\section*{Pair distribution function and Fermi hole of free fermions}

In the ground state of an ideal Fermi gas, two atoms in the same internal state avoid each other although no force acts between them, and two atoms in different internal states are uncorrelated. The resulting deficit of neighbours around each atom is the Fermi hole. We derive its shape by factorising a product of field operators (Route A) and, independently, by counting the states that a density wave can excite (Route B). The worked example is a model of a six-component $^{173}$Yb gas.

\subsection*{Model, definitions and result}

Take $N$ identical fermions of mass $m$ in a cube of side $L$ and volume $V=L^3$, with periodic boundary conditions. Each atom has $\nu$ orthogonal internal states, called components and labelled $\sigma=1,\dots,\nu$. The Hamiltonian is the sum of the kinetic energies, with no interaction and no trapping potential. The one-particle orbitals are plane waves $V^{-1/2}e^{i\mathbf k\cdot\mathbf x}$ in a definite component, with energy $\hbar^2k^2/2m$. Each Cartesian component of $\mathbf k$ is an integer multiple of $2\pi/L$.

Every component holds $M=N/\nu$ atoms. We choose $M$ to be the number of allowed wave vectors in the Fermi sphere $\mathcal F=\{\mathbf k:|\mathbf k|\le k_F\}$. The ground state at these populations is then unique: the orbitals with $\mathbf k\in\mathcal F$ are occupied and the others are empty. Angle brackets denote expectation values in this state until another state is named.

The total density is $\rho=N/V$ and the density of one component is $\rho_1=\rho/\nu$. The thermodynamic limit means $L\to\infty$ at fixed density and fixed separation of the atoms. In it $V^{-1}\sum_{\mathbf k}$ becomes $\int d^3k/(2\pi)^3$, so that
\begin{equation}\label{eq:kF}
\rho_1=\frac{1}{(2\pi)^3}\,\frac{4\pi k_F^3}{3}=\frac{k_F^3}{6\pi^2},
\qquad k_F=\left(\frac{6\pi^2\rho}{\nu}\right)^{1/3}.
\end{equation}

Let $\mathbf x_j$ be the position of atom $j$, and let $\Pi_\sigma^{(j)}$ project that atom on component $\sigma$. The pair density counts ordered pairs of distinct atoms:
\begin{equation}\label{eq:pair}
\rho^{(2)}_{\sigma\sigma'}(\mathbf x,\mathbf x')=\Big\langle\sum_{i\ne j}\Pi_\sigma^{(i)}\Pi_{\sigma'}^{(j)}\,\delta(\mathbf x-\mathbf x_i)\,\delta(\mathbf x'-\mathbf x_j)\Big\rangle .
\end{equation}
Shifting all atoms by the same vector multiplies the ground state by a phase, so the pair density is a function of the separation $\mathbf r=\mathbf x-\mathbf x'$. The pair distribution functions, resolved and summed over components, are
\begin{equation}\label{eq:gdef}
g_{\sigma\sigma'}(\mathbf r)=\frac{\rho^{(2)}_{\sigma\sigma'}}{\rho_1^2},
\qquad
g(\mathbf r)=\frac{1}{\rho^2}\sum_{\sigma,\sigma'}\rho^{(2)}_{\sigma\sigma'}=\frac{1}{\nu^2}\sum_{\sigma,\sigma'}g_{\sigma\sigma'}(\mathbf r).
\end{equation}
Thus $\rho\,g(\mathbf r)$ is the mean density of other atoms at displacement $\mathbf r$ from a given atom, and $g=1$ means no correlation. We write $g_\parallel$ for $\sigma=\sigma'$ and $g_{\mathrm{anti}}$ for $\sigma\ne\sigma'$. For $\nu>2$, ``antiparallel'' stands for any two different components.

With $u=k_Fr$ and the spherical Bessel function $j_1(u)=(\sin u-u\cos u)/u^2$, define
\begin{equation}\label{eq:f}
f(u)=\frac{3j_1(u)}{u}=\frac{3(\sin u-u\cos u)}{u^3},\qquad f(0)=1 .
\end{equation}
The result to be derived is that, in the thermodynamic limit,
\begin{equation}\label{eq:result}
g_\parallel(r)=1-f(k_Fr)^2,\qquad g_{\mathrm{anti}}(r)=1,\qquad g(r)=1-\frac{f(k_Fr)^2}{\nu}.
\end{equation}

\subsection*{Route A: field operators and Wick factorisation}

\paragraph{A1. The pair density in second quantisation.}
Let $\alpha=(\mathbf k,\sigma)$ label a mode. The annihilation operators obey $\{c_\alpha,c_\beta^\dagger\}=\delta_{\alpha\beta}$ and $\{c_\alpha,c_\beta\}=0$. The occupation operator $\hat n_\alpha=c_\alpha^\dagger c_\alpha$ has the value $n_\alpha=1$ inside the Fermi sphere and $n_\alpha=0$ outside. The field operator is
\begin{equation}\label{eq:field}
\psi_\sigma(\mathbf x)=\frac{1}{\sqrt V}\sum_{\mathbf k}e^{i\mathbf k\cdot\mathbf x}\,c_{\mathbf k\sigma},
\end{equation}
and the density operator of a component is $\hat\rho_\sigma(\mathbf x)=\psi_\sigma^\dagger(\mathbf x)\psi_\sigma(\mathbf x)$.

The product $\hat\rho_\sigma(\mathbf x)\hat\rho_{\sigma'}(\mathbf x')$ counts all ordered pairs, including each atom paired with itself. These self-pairs contribute $\delta_{\sigma\sigma'}\delta(\mathbf x-\mathbf x')\hat\rho_\sigma(\mathbf x)$. The same term appears as the anticommutator when $\psi_\sigma(\mathbf x)$ is moved to the right of $\psi_{\sigma'}^\dagger(\mathbf x')$. Subtracting it and exchanging the two annihilation operators leaves
\begin{equation}\label{eq:normal}
\rho^{(2)}_{\sigma\sigma'}=\big\langle\psi_\sigma^\dagger(\mathbf x)\,\psi_{\sigma'}^\dagger(\mathbf x')\,\psi_{\sigma'}(\mathbf x')\,\psi_\sigma(\mathbf x)\big\rangle .
\end{equation}

\paragraph{A2. Four mode operators.}
Inserting \eqref{eq:field} produces expectation values $\langle c_\alpha^\dagger c_\beta^\dagger c_\gamma c_\lambda\rangle$. The two annihilation operators empty the modes $\gamma$ and $\lambda$. States with different occupation numbers are orthogonal, so the expectation value vanishes unless the creation operators refill the same two modes.

For $\alpha\ne\beta$ there are two ways to do so. If $\lambda=\alpha$ and $\gamma=\beta$, the operator is $c_\alpha^\dagger c_\beta^\dagger c_\beta c_\alpha=\hat n_\alpha\hat n_\beta$. If $\gamma=\alpha$ and $\lambda=\beta$, one more anticommutation is needed and the operator is $-\hat n_\alpha\hat n_\beta$. Hence
\begin{equation}\label{eq:four}
\langle c_\alpha^\dagger c_\beta^\dagger c_\gamma c_\lambda\rangle=\langle\hat n_\alpha\hat n_\beta\rangle\,(\delta_{\alpha\lambda}\delta_{\beta\gamma}-\delta_{\alpha\gamma}\delta_{\beta\lambda}).
\end{equation}
This also covers $\alpha=\beta$: the left side vanishes because $(c_\alpha^\dagger)^2=0$, and the two products of deltas cancel on the right.

The occupations in the ground state are definite numbers, so $\langle\hat n_\alpha\hat n_\beta\rangle=n_\alpha n_\beta$. Together with $\langle c_\alpha^\dagger c_\beta\rangle=n_\alpha\delta_{\alpha\beta}$ this gives Wick's factorisation for four operators,
\begin{equation}\label{eq:wick}
\langle c_\alpha^\dagger c_\beta^\dagger c_\gamma c_\lambda\rangle=\langle c_\alpha^\dagger c_\lambda\rangle\langle c_\beta^\dagger c_\gamma\rangle-\langle c_\alpha^\dagger c_\gamma\rangle\langle c_\beta^\dagger c_\lambda\rangle .
\end{equation}
The first product is called the direct term and the second the exchange term.

\paragraph{A3. Back to position space.}
Equation \eqref{eq:wick} is linear in each of its four operators, so it holds for the fields too. The two-operator averages form the one-body density matrix,
\begin{equation}\label{eq:G}
\langle\psi_\sigma^\dagger(\mathbf x)\psi_{\sigma'}(\mathbf x')\rangle=\delta_{\sigma\sigma'}\,G(\mathbf r),
\qquad G(\mathbf r)=\frac1V\sum_{\mathbf k}n_{\mathbf k}\,e^{-i\mathbf k\cdot\mathbf r},
\end{equation}
where $n_{\mathbf k}$ is the occupation common to all components. In \eqref{eq:normal} the direct term pairs operators at the same point and equals $G(0)^2=\rho_1^2$. The exchange term pairs operators at different points and equals $\delta_{\sigma\sigma'}G(\mathbf r)G(-\mathbf r)$. Since $G(-\mathbf r)=G(\mathbf r)^*$,
\begin{equation}\label{eq:gA}
g_{\sigma\sigma'}(\mathbf r)=1-\delta_{\sigma\sigma'}\left|\frac{G(\mathbf r)}{\rho_1}\right|^2 .
\end{equation}
For different components the exchange term is absent, and $g_{\mathrm{anti}}=1$.

\paragraph{A4. The integral over the Fermi sphere.}
In the thermodynamic limit the sum in \eqref{eq:G} becomes an integral. The average of $e^{-i\mathbf k\cdot\mathbf r}$ over the directions of $\mathbf k$ is $\sin(kr)/(kr)$, and one integration by parts gives
\begin{equation}\label{eq:Gint}
G(r)=\frac{1}{2\pi^2r}\int_0^{k_F}k\sin(kr)\,dk=\frac{\sin u-u\cos u}{2\pi^2r^3}=\rho_1f(u),
\end{equation}
where the last step uses \eqref{eq:kF}. Therefore $g_\parallel=1-f^2$. Of the $\nu^2$ terms in \eqref{eq:gdef}, $\nu$ are parallel and $\nu(\nu-1)$ are antiparallel, so
\begin{equation}\label{eq:average}
g=\frac1\nu\,g_\parallel+\left(1-\frac1\nu\right)g_{\mathrm{anti}}=1-\frac{f^2}{\nu}.
\end{equation}
This establishes \eqref{eq:result}.

\paragraph{A5. Short distances.}
The series of the sine and cosine give $f=1-u^2/10+u^4/280+O(u^6)$. Squaring,
\begin{equation}\label{eq:small}
g_\parallel=\frac{u^2}{5}-\frac{3u^4}{175}+O(u^6),\qquad g(0)=1-\frac1\nu .
\end{equation}
The parallel distribution starts quadratically from zero. The value of $g$ at contact is the fraction of pairs of components that are antiparallel.

\subsection*{Route B: counting particle--hole states}

This route works with the $N$-particle wave function, the normalised Slater determinant $\Psi$ of the occupied plane waves. It finds the Fourier coefficients of $g_{\sigma\sigma'}$ from the density fluctuations and uses neither field operators nor the one-body density matrix.

\paragraph{B1. Density waves and pairs.}
For an allowed wave vector $\mathbf q$ define the density wave of component $\sigma$ and its correlator,
\begin{equation}\label{eq:rhoq}
\hat\rho_{\mathbf q\sigma}=\sum_{j=1}^N\Pi_\sigma^{(j)}e^{-i\mathbf q\cdot\mathbf x_j},
\qquad
C_{\sigma\sigma'}(\mathbf q)=\langle\hat\rho_{\mathbf q\sigma}^\dagger\,\hat\rho_{\mathbf q\sigma'}\rangle .
\end{equation}
The correlator is a double sum over atoms. In the terms with $i=j$ the phases cancel, and the projectors count the atoms of one component, which gives $M\delta_{\sigma\sigma'}$. By \eqref{eq:pair}, the terms with $i\ne j$ add up to the integral of $\rho^{(2)}_{\sigma\sigma'}e^{i\mathbf q\cdot(\mathbf x-\mathbf x')}$ over both positions. At fixed separation one of the integrations gives a factor $V$, and $V\rho_1^2=M^2/V$. Hence
\begin{equation}\label{eq:Cg}
C_{\sigma\sigma'}(\mathbf q)=M\delta_{\sigma\sigma'}+\frac{M^2}{V}\int_V g_{\sigma\sigma'}(\mathbf r)\,e^{i\mathbf q\cdot\mathbf r}\,d^3r .
\end{equation}

\paragraph{B2. What a density wave does to the determinant.}
The correlator is also the scalar product of the two states $\hat\rho_{\mathbf q\sigma}\Psi$ and $\hat\rho_{\mathbf q\sigma'}\Psi$. A sum of identical one-particle operators turns a determinant into a sum of determinants, in each of which the operator has acted on one orbital. Here it annihilates the orbitals of other components and replaces $(\mathbf k,\sigma)$ by $(\mathbf k-\mathbf q,\sigma)$.

Let $\mathbf q\ne0$. If $\mathbf k-\mathbf q$ lies in $\mathcal F$, the new determinant contains the same orbital twice and vanishes. Otherwise it is a normalised determinant with a hole at $(\mathbf k,\sigma)$ and a particle outside the sphere. Define the number of blocked transitions,
\begin{equation}\label{eq:B}
B(\mathbf q)=\text{number of }\mathbf k\in\mathcal F\text{ with }\mathbf k-\mathbf q\in\mathcal F .
\end{equation}
Then $\hat\rho_{\mathbf q\sigma}\Psi$ is a sum of $M-B(\mathbf q)$ determinants, each with coefficient one. Determinants with different holes have different sets of occupied orbitals and are orthogonal. The squared norm of the sum is therefore $M-B(\mathbf q)$. For $\sigma\ne\sigma'$ the holes lie in different components, and the scalar product is zero.

At $\mathbf q=0$ the operator counts the atoms of its component, so $\hat\rho_{0\sigma}\Psi=M\Psi$ and $C_{\sigma\sigma'}=M^2$. Because $B(0)=M$, all cases are contained in
\begin{equation}\label{eq:count}
C_{\sigma\sigma'}(\mathbf q)=M^2\delta_{\mathbf q,0}+\delta_{\sigma\sigma'}\,[M-B(\mathbf q)] .
\end{equation}

\paragraph{B3. The Fourier series of the hole.}
Equate \eqref{eq:Cg} and \eqref{eq:count}. The terms $M\delta_{\sigma\sigma'}$ cancel, and $\delta_{\mathbf q,0}$ is the Fourier coefficient of the constant function 1. This leaves
\begin{equation}\label{eq:coeff}
\frac1V\int_V[g_{\sigma\sigma'}(\mathbf r)-1]\,e^{i\mathbf q\cdot\mathbf r}\,d^3r=-\delta_{\sigma\sigma'}\frac{B(\mathbf q)}{M^2}.
\end{equation}
For different components every coefficient vanishes, so $g_{\mathrm{anti}}=1$. For equal components the Fourier series is
\begin{equation}\label{eq:gB}
1-g_\parallel(\mathbf r)=\frac{1}{M^2}\sum_{\mathbf q}B(\mathbf q)\,e^{-i\mathbf q\cdot\mathbf r}.
\end{equation}
The case $\mathbf q=0$ of \eqref{eq:coeff} is the sum rule
\begin{equation}\label{eq:sumrule}
\rho_1\int_V[1-g_\parallel(\mathbf r)]\,d^3r=1 .
\end{equation}
The hole thus contains one missing atom: an atom of a given component has $M-1$ partners in that component.

\paragraph{B4. Two overlapping spheres.}
In the thermodynamic limit $B/M$ becomes the fraction $w$ of the Fermi sphere that overlaps a copy displaced by $\mathbf q$. Put $y=q/2k_F$. For $y\ge1$ the spheres do not overlap and $w=0$. For $y<1$ the overlap is a lens made of two equal caps, each cut off by a plane at distance $q/2$ from the centre of its sphere. Slicing the caps into discs gives
\begin{equation}\label{eq:lens}
w(y)=\frac{3}{4\pi k_F^3}\cdot2\int_{q/2}^{k_F}\pi(k_F^2-z^2)\,dz=1-\frac32y+\frac12y^3 .
\end{equation}
The static structure factor, defined for $\mathbf q\ne0$ as $S=N^{-1}\sum_{\sigma,\sigma'}C_{\sigma\sigma'}$, follows from \eqref{eq:count}:
\begin{equation}\label{eq:S}
S(q)=1-w=\frac{3q}{4k_F}-\frac{q^3}{16k_F^3}\quad(q\le2k_F),\qquad S(q)=1\quad(q\ge2k_F).
\end{equation}

\paragraph{B5. Inverting the transform.}
In \eqref{eq:gB}, one factor $1/M$ turns $B$ into $w$. By \eqref{eq:kF}, the other turns the sum into $\rho_1^{-1}\int d^3q/(2\pi)^3$, which is $24\int y^2\,dy$ times the average over directions. That average replaces the exponential by $\sin(2uy)/(2uy)$. Thus
\begin{equation}\label{eq:inverse}
1-g_\parallel=24\int_0^1y^2w(y)\,\frac{\sin 2uy}{2uy}\,dy=\frac{12}{u}\int_0^1Q(y)\sin by\,dy ,
\end{equation}
with $b=2u$ and $Q(y)=y\,w(y)=y-\tfrac32y^2+\tfrac12y^4$.

The fifth derivative of $Q$ is zero, so repeated integration by parts terminates. An antiderivative of $Q\sin by$ is
\begin{equation}
\left(-\frac{Q}{b}+\frac{Q''}{b^3}-\frac{Q''''}{b^5}\right)\cos by+\left(\frac{Q'}{b^2}-\frac{Q'''}{b^4}\right)\sin by .
\end{equation}
At $y=0$ the sine vanishes, $Q=0$ and $Q''=-3$. At $y=1$ we have $Q=Q'=0$, $Q''=3$ and $Q'''=12$. The fourth derivative is 12 at both ends. Therefore
\begin{equation}\label{eq:parts}
\int_0^1Q\sin by\,dy=\frac{3(1+\cos b)}{b^3}-\frac{12\sin b}{b^4}+\frac{12(1-\cos b)}{b^5}.
\end{equation}
Now use $1+\cos b=2\cos^2u$, $\sin b=2\sin u\cos u$ and $1-\cos b=2\sin^2u$. The three terms combine into a perfect square:
\begin{equation}\label{eq:square}
1-g_\parallel=\frac{9}{u^6}\left(u^2\cos^2u-2u\sin u\cos u+\sin^2u\right)=f(u)^2 .
\end{equation}
Summing the $\nu$ parallel and $\nu(\nu-1)$ antiparallel terms in \eqref{eq:gdef} gives $g=1-f^2/\nu$, and \eqref{eq:result} is established a second time.

\paragraph{B6. Short and long distances.}
The moments of the overlap are $24\int_0^1y^2w\,dy=1$ and $24\int_0^1y^4w\,dy=3/10$. Inserting $\sin(2uy)/(2uy)=1-\tfrac23u^2y^2+\dots$ in \eqref{eq:inverse} gives $g_\parallel(0)=0$ and the leading term $\tfrac23\cdot\tfrac3{10}\,u^2=u^2/5$.

At large $u$ the first term of \eqref{eq:parts} gives
\begin{equation}\label{eq:tail}
1-g_\parallel=\frac{9\,(1+\cos2u)}{2u^4}+O(u^{-5}).
\end{equation}
The smooth part comes from the end point $y=0$, where $Q''$ is fixed by the slope of $S(q)$. The oscillating part comes from $y=1$, where the two spheres separate. Its wave number in $r$ is therefore $2k_F$, the diameter of the Fermi sphere.

\subsection*{What each route assumes}

\paragraph{Shared premises.}
Both routes use Fermi statistics, plane-wave orbitals and orthogonal internal states. The closed form \eqref{eq:f} further requires three dimensions, a filled sphere and the thermodynamic limit, which enter at A4 and B4. Before those steps the two routes already agree in a finite box. Indeed, $B(\mathbf q)$ counts the pairs of occupied wave vectors that differ by $\mathbf q$, so
\begin{equation}\label{eq:agree}
\sum_{\mathbf q}B(\mathbf q)\,e^{-i\mathbf q\cdot\mathbf r}=\sum_{\mathbf k,\mathbf k'\in\mathcal F}e^{-i(\mathbf k-\mathbf k')\cdot\mathbf r}=V^2|G(\mathbf r)|^2 ,
\end{equation}
which makes \eqref{eq:gB} and \eqref{eq:gA} identical.

The zero $g_\parallel(0)=0$ needs less than either route, since it follows from $\psi_\sigma(\mathbf x)^2=0$ in \eqref{eq:normal} whatever the state. The value $g(0)=1-1/\nu$ uses in addition the equal populations and the absence of correlations between components.

\paragraph{Route A: uncorrelated occupations.}
Step A2 uses two properties of the state. First, its statistical operator is diagonal in the occupation numbers, which gives \eqref{eq:four}. Second, $\langle\hat n_\alpha\hat n_\beta\rangle=\langle\hat n_\alpha\rangle\langle\hat n_\beta\rangle$ for $\alpha\ne\beta$, which gives \eqref{eq:wick}. The second property does not follow from the absence of interactions. For a single atom that occupies one of two modes, each with probability $1/2$, the left side is zero and the right side is $1/4$.

Route A needs neither a pure state nor a fixed atom number. In the grand canonical ensemble at temperature $T$, with a chemical potential $\mu$ common to all components, the statistical weight is a product of one factor for each mode. Both properties then hold, and \eqref{eq:G} and \eqref{eq:gA} remain valid with the mean occupations
\begin{equation}\label{eq:fermi}
n_{\mathbf k}=\frac{1}{\exp[(\hbar^2k^2/2m-\mu)/k_BT]+1}.
\end{equation}
The results $g_{\mathrm{anti}}=1$ and $g(0)=1-1/\nu$ therefore hold at every temperature in this ensemble, while the shape of the hole changes. In the thermodynamic limit, expanding $\sin(kr)/(kr)$ gives $G/\rho_1=1-\overline{k^2}r^2/6+O(r^4)$, where the bar is the average weighted with $n_{\mathbf k}$. Hence
\begin{equation}\label{eq:curv}
g_\parallel=\frac{\overline{k^2}\,r^2}{3}+O(r^4).
\end{equation}
The curvature at contact thus measures the kinetic energy per atom, $\hbar^2\overline{k^2}/2m$. For the filled sphere $\overline{k^2}=3k_F^2/5$, and the leading term of \eqref{eq:small} is recovered.

\paragraph{Route B: one determinant with fixed populations.}
Step B1 uses translation invariance and the number of atoms in each component. Step B2 uses that the state is a single determinant of plane waves, so that each transition is either allowed or blocked and a norm can be found by counting. Equations \eqref{eq:count} to \eqref{eq:sumrule} hold for any set $\mathcal F$ of $M$ wave vectors. The spherical shape is needed from \eqref{eq:lens} onwards.

The sum rule \eqref{eq:sumrule} rests on the fixed population. In a homogeneous state in which the number $N_\sigma$ fluctuates, integrating \eqref{eq:pair} over both positions gives $\langle N_\sigma(N_\sigma-1)\rangle$. With $\rho_1=\langle N_\sigma\rangle/V$ it follows that
\begin{equation}\label{eq:variance}
\rho_1\int_V(1-g_\parallel)\,d^3r=1-\frac{\langle N_\sigma^2\rangle-\langle N_\sigma\rangle^2}{\langle N_\sigma\rangle}.
\end{equation}
For the independent occupations \eqref{eq:fermi} the variance is $\sum_{\mathbf k}n_{\mathbf k}(1-n_{\mathbf k})$. It is positive at $T>0$, so the grand canonical hole then contains less than one atom.

\paragraph{Equal filling.}
Both routes treat the components one at a time, so each component may have its own Fermi sphere. Let component $\sigma$ hold a fraction $p_\sigma$ of the atoms, with $k_{F\sigma}=(6\pi^2p_\sigma\rho)^{1/3}$. Its exchange term in the pair density is $-(p_\sigma\rho)^2f(k_{F\sigma}r)^2$. Summing over components and dividing by $\rho^2$ gives
\begin{equation}\label{eq:unequal}
g(r)=1-\sum_\sigma p_\sigma^2\,f(k_{F\sigma}r)^2,
\qquad
g(0)=1-\frac1\nu-\sum_\sigma\left(p_\sigma-\frac1\nu\right)^2 ,
\end{equation}
where the second form uses $\sum_\sigma p_\sigma=1$. Equal filling therefore gives the largest contact value for a given $\nu$.

\subsection*{The hole in a six-component $^{173}$Yb gas}

We model the gas as ideal, uniform and at zero temperature, with $\nu=6$ equally filled components, an atomic mass of 173 amu and an assumed total density $\rho=100\ \mu\mathrm{m}^{-3}$. All numbers below belong to this model. Equation \eqref{eq:kF} gives $k_F=9.96\ \mu\mathrm{m}^{-1}$, or $1/k_F=100$ nm. The Fermi energy $E_F=\hbar^2k_F^2/2m$ corresponds to $E_F/k_B=139$ nK. The mass sets this energy but does not appear in \eqref{eq:result}.

\paragraph{Depth and width.}
At contact $g(0)=5/6$, because five of the six components are uncorrelated with the atom at the origin. The hole has half its central depth at the smallest root of $f^2=1/2$, which is $u_{1/2}=1.815$. This is a distance $r_{1/2}=182$ nm, smaller than the mean spacing $\rho^{-1/3}=215$ nm.

The function $g$ never exceeds 1, since $f^2\ge0$. It first reaches 1 at the smallest positive root of $\tan u=u$, namely $u_0=4.493$, or $r=451$ nm. The next minimum lies at $u=5.763$, where $1-g=0.00124$.

\paragraph{Where the missing atom is.}
The deficit of density around an atom is $\rho(1-g)=\rho_1f^2$. The number of atoms missing within a radius $R$, with $U=k_FR$, is therefore
\begin{equation}\label{eq:Hdef}
H(U)=4\pi\rho_1\int_0^Rf(k_Fr)^2\,r^2\,dr=\frac6\pi\int_0^U\frac{(\sin u-u\cos u)^2}{u^4}\,du .
\end{equation}
Integrate by parts, using that the derivative of $\sin u-u\cos u$ is $u\sin u$, and then integrate the resulting term $\sin^2u/u^2$ by parts once more. With the sine integral $\mathrm{Si}(z)=\int_0^z(\sin t/t)\,dt$,
\begin{equation}\label{eq:H}
H(U)=\frac2\pi\left[\mathrm{Si}(2U)-\frac{2\sin^2U}{U}-\frac{(\sin U-U\cos U)^2}{U^3}\right].
\end{equation}
Since $\mathrm{Si}(\infty)=\pi/2$, we obtain $H(\infty)=1$, in agreement with \eqref{eq:sumrule}. The profile for the model gas is as follows.

\begin{center}
\begin{tabular}{ccccc}
\hline
$k_Fr$ & $r$ (nm) & $g_\parallel$ & $g$ & $H(k_Fr)$\\
\hline
0 & 0 & 0 & $5/6$ & 0\\
1 & 100 & 0.184 & 0.864 & 0.063\\
2 & 201 & 0.573 & 0.929 & 0.352\\
3 & 301 & 0.881 & 0.980 & 0.670\\
4 & 402 & 0.992 & 0.999 & 0.786\\
$u_0$ & 451 & 1 & 1 & 0.790\\
\hline
\end{tabular}
\end{center}

A fraction 0.210 of the missing atom lies beyond the first zero of $f$, in the oscillating tail.

\paragraph{Changing the populations.}
If one of the six components holds twice as many atoms as each of the others, the fractions are $2/7$ and five times $1/7$. Equation \eqref{eq:unequal} then gives $g(0)=0.816$, against 0.833 for equal filling.

If the same total density is shared equally among fewer components, $k_F$ grows as $\nu^{-1/3}$. With two components $g(0)=1/2$ and $r_{1/2}=126$ nm. With one component $g(0)=0$ and $r_{1/2}=100$ nm. At fixed total density the depth of the hole is proportional to $1/\nu$ and its volume to $k_F^{-3}\propto\nu$, so it contains one missing atom for every $\nu$.

The separation $r$ is varied in the figure, which shows $g(r)=1-f(k_Fr)^2/\nu$ for one, two and six equally filled components at the same total density $\rho=100\ \mu\mathrm{m}^{-3}$. Each curve rises from $1-1/\nu$ at contact towards 1, and the hole becomes shallower and wider as $\nu$ grows. In all three cases it has fallen to half its central depth within the mean spacing of 215 nm, marked by the vertical line.

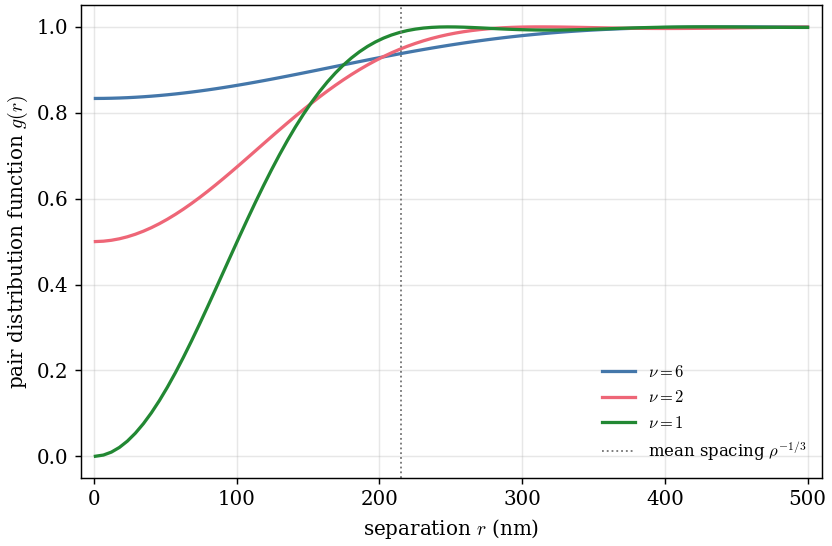

